# Self-consistent occupancy of dislocation acceptor states

## Statement

A straight dislocation in n-type material carries one acceptor site per length $c$. A site is neutral when empty and has charge $-q$ when occupied, with $q>0$. Let $f$ be the mean occupancy, $N_D$ the density of ionised donors, $\varepsilon$ the absolute permittivity (SI units) and $r_0$ the core radius. The donors within

$$R=\sqrt{\frac{f}{\pi c N_D}}$$

balance the charge of the line. For $R\gg r_0$ the mean-field occupancy obeys

$$E_F-E_t=kT\ln\frac{f}{1-f}+\frac{q^2 f}{2\pi\varepsilon c}\left[\ln\frac{R}{r_0}-\frac12\right].\tag{1}$$

$E_t$ is the acceptor level measured in the unbent bands, with the degeneracy factor absorbed.

## Smallest model

One site with two states, empty and occupied, is enough: in mean field all sites see the same potential and are statistically independent. The premises are:

- The mean acceptor charge, $-qf/c$ per unit length, lies on a cylindrical shell of radius $r_0$.
- Ionised donors fill $r<R$ uniformly, the core included. There are no free carriers in this region.
- The material is neutral for $r>R$, and the electron potential energy $V$ is zero there.
- The permittivity is isotropic, and $R\ge r_0$.

With the abbreviations

$$A=\frac{q^2}{2\pi\varepsilon c},\qquad f_0=\pi cN_Dr_0^2,\qquad \frac{R}{r_0}=\sqrt{\frac{f}{f_0}},$$

the solution of the model is

$$E_F-E_t=kT\ln\frac{f}{1-f}+Af\left[\ln\frac{R}{r_0}-\frac12+\frac{r_0^2}{2R^2}\right].\tag{2}$$

## Proof

**Potential.** Gauss's law for $r_0<r<R$ gives the outward force on an electron,

$$-\frac{dV}{dr}=\frac{q^2}{2\pi\varepsilon r}\left(\frac fc-\pi N_Dr^2\right)=Af\left(\frac1r-\frac{r}{R^2}\right).$$

Integration from $r_0$ to $R$, with $V(R)=0$, yields

$$V(r_0)=Af\left[\ln\frac{R}{r_0}-\frac12+\frac{r_0^2}{2R^2}\right].$$

**Energy of an added electron.** The field inside the shell comes from the donors alone, so its energy does not depend on $f$. The remaining field energy per length $c$ is

$$U(f)=\frac A2\int_{r_0}^{R}\frac{(f-\pi cN_Dr^2)^2}{r}\,dr .$$

The integrand vanishes at $r=R$, so the motion of that limit adds nothing to the derivative, and $dU/df=V(r_0)$. The full $V(r_0)$, without a factor $\tfrac12$, therefore shifts the level.

**Occupancy.** Let the empty and occupied states have degeneracies $g_0$ and $g_1$, and let the bare level be $E_t^0$. Their statistical weights give

$$\frac{f}{1-f}=\frac{g_1}{g_0}\exp\left[-\frac{E_t^0+V(r_0)-E_F}{kT}\right].$$

With $E_t=E_t^0-kT\ln(g_1/g_0)$, the logarithm of this equation is (2).

**Uniqueness.** Since $R^2\propto f$, differentiation gives $dV(r_0)/df=A\ln(R/r_0)\ge0$. The thermal term rises strictly with $f$. Hence the right side of (2) rises strictly from $kT\ln[f_0/(1-f_0)]$ at $f=f_0$ to infinity as $f\to1$. Each $E_F-E_t$ at or above the lower value fixes one $f$ in $[f_0,1)$.

## Comparison with the general statement

The last term of (2) does not depend on $f$:

$$\delta=Af\,\frac{r_0^2}{2R^2}=\frac{Af_0}{2}=\frac{q^2N_Dr_0^2}{4\varepsilon}.$$

For $r_0/R\to0$ the term $r_0^2/(2R^2)$ in the bracket vanishes, and (2) becomes (1). At finite $r_0\le R$, replacing $E_t$ by $E_t+\delta$ in (1) reproduces the model exactly.

## Numbers for a GaN model

The conditions are $N_D=$ 10¹⁷ cm⁻³ and $T=$ 600 K. The relative permittivity is 10.4, a compiled value for the direction parallel to $c$ at 300 K (Ioffe Institute). Its use for the radial field and at 600 K is an assumption of the model. The site spacing $c=$ 0.5 nm and the core radius $r_0=$ 0.3 nm are also assumed. They give $A=$ 0.554 eV, $f_0=$ 1.41 × 10⁻⁵ and $\delta=$ 0.00391 meV.

| $f$ | $R$ (nm) | $E_F-E_t$ from (2) (meV) | $E_F-E_t$ from (1) (meV) |
|---|---|---|---|
| 0.1 | 25.2 | 104.1688 | 104.1649 |
| 0.3 | 43.7 | 700.7730 | 700.7690 |
| 0.5 | 56.4 | 1311.6948 | 1311.6909 |

In the last row the thermal term is zero, and the whole separation is electrostatic.

Conversely, an assumed $E_F-E_t=$ 0.5 eV gives $f=$ 0.233 from (2), with $R=$ 38.5 nm and $V(r_0)=$ 0.562 eV. With $V=0$ the same separation would give $f=$ 0.99994. The potential of the charged line thus lowers the occupancy by raising the acceptor level above $E_F$.

$E_F-E_t$ is the horizontal axis of the plot, which shows the occupancy $f$ from (2) and for $V=0$, with $N_D=$ 10¹⁷ cm⁻³, $T=$ 600 K, relative permittivity 10.4, $c=$ 0.5 nm and $r_0=$ 0.3 nm held fixed. Without the potential, the sites fill in a narrow step around $E_F=E_t$. With it, the occupancy rises gradually and reaches one half only at $E_F-E_t=$ 1.31 eV.

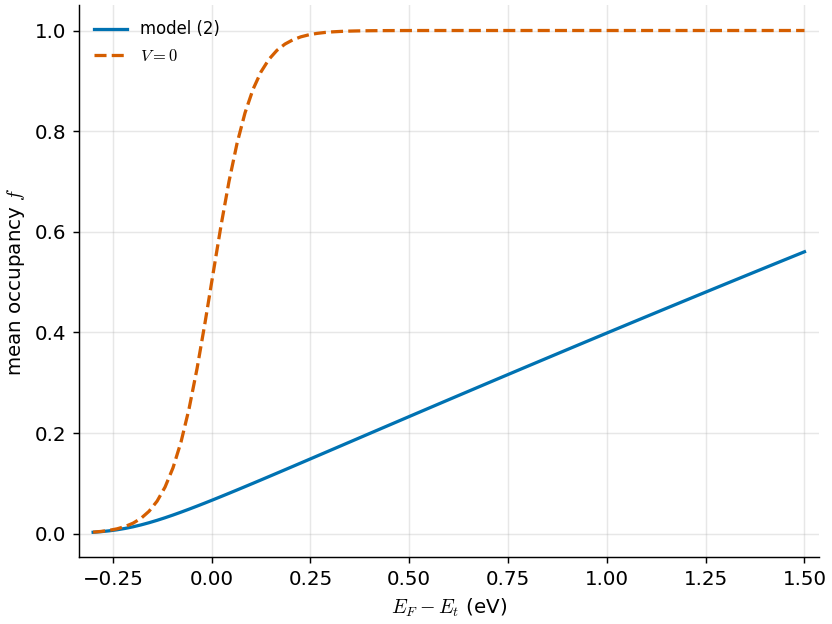

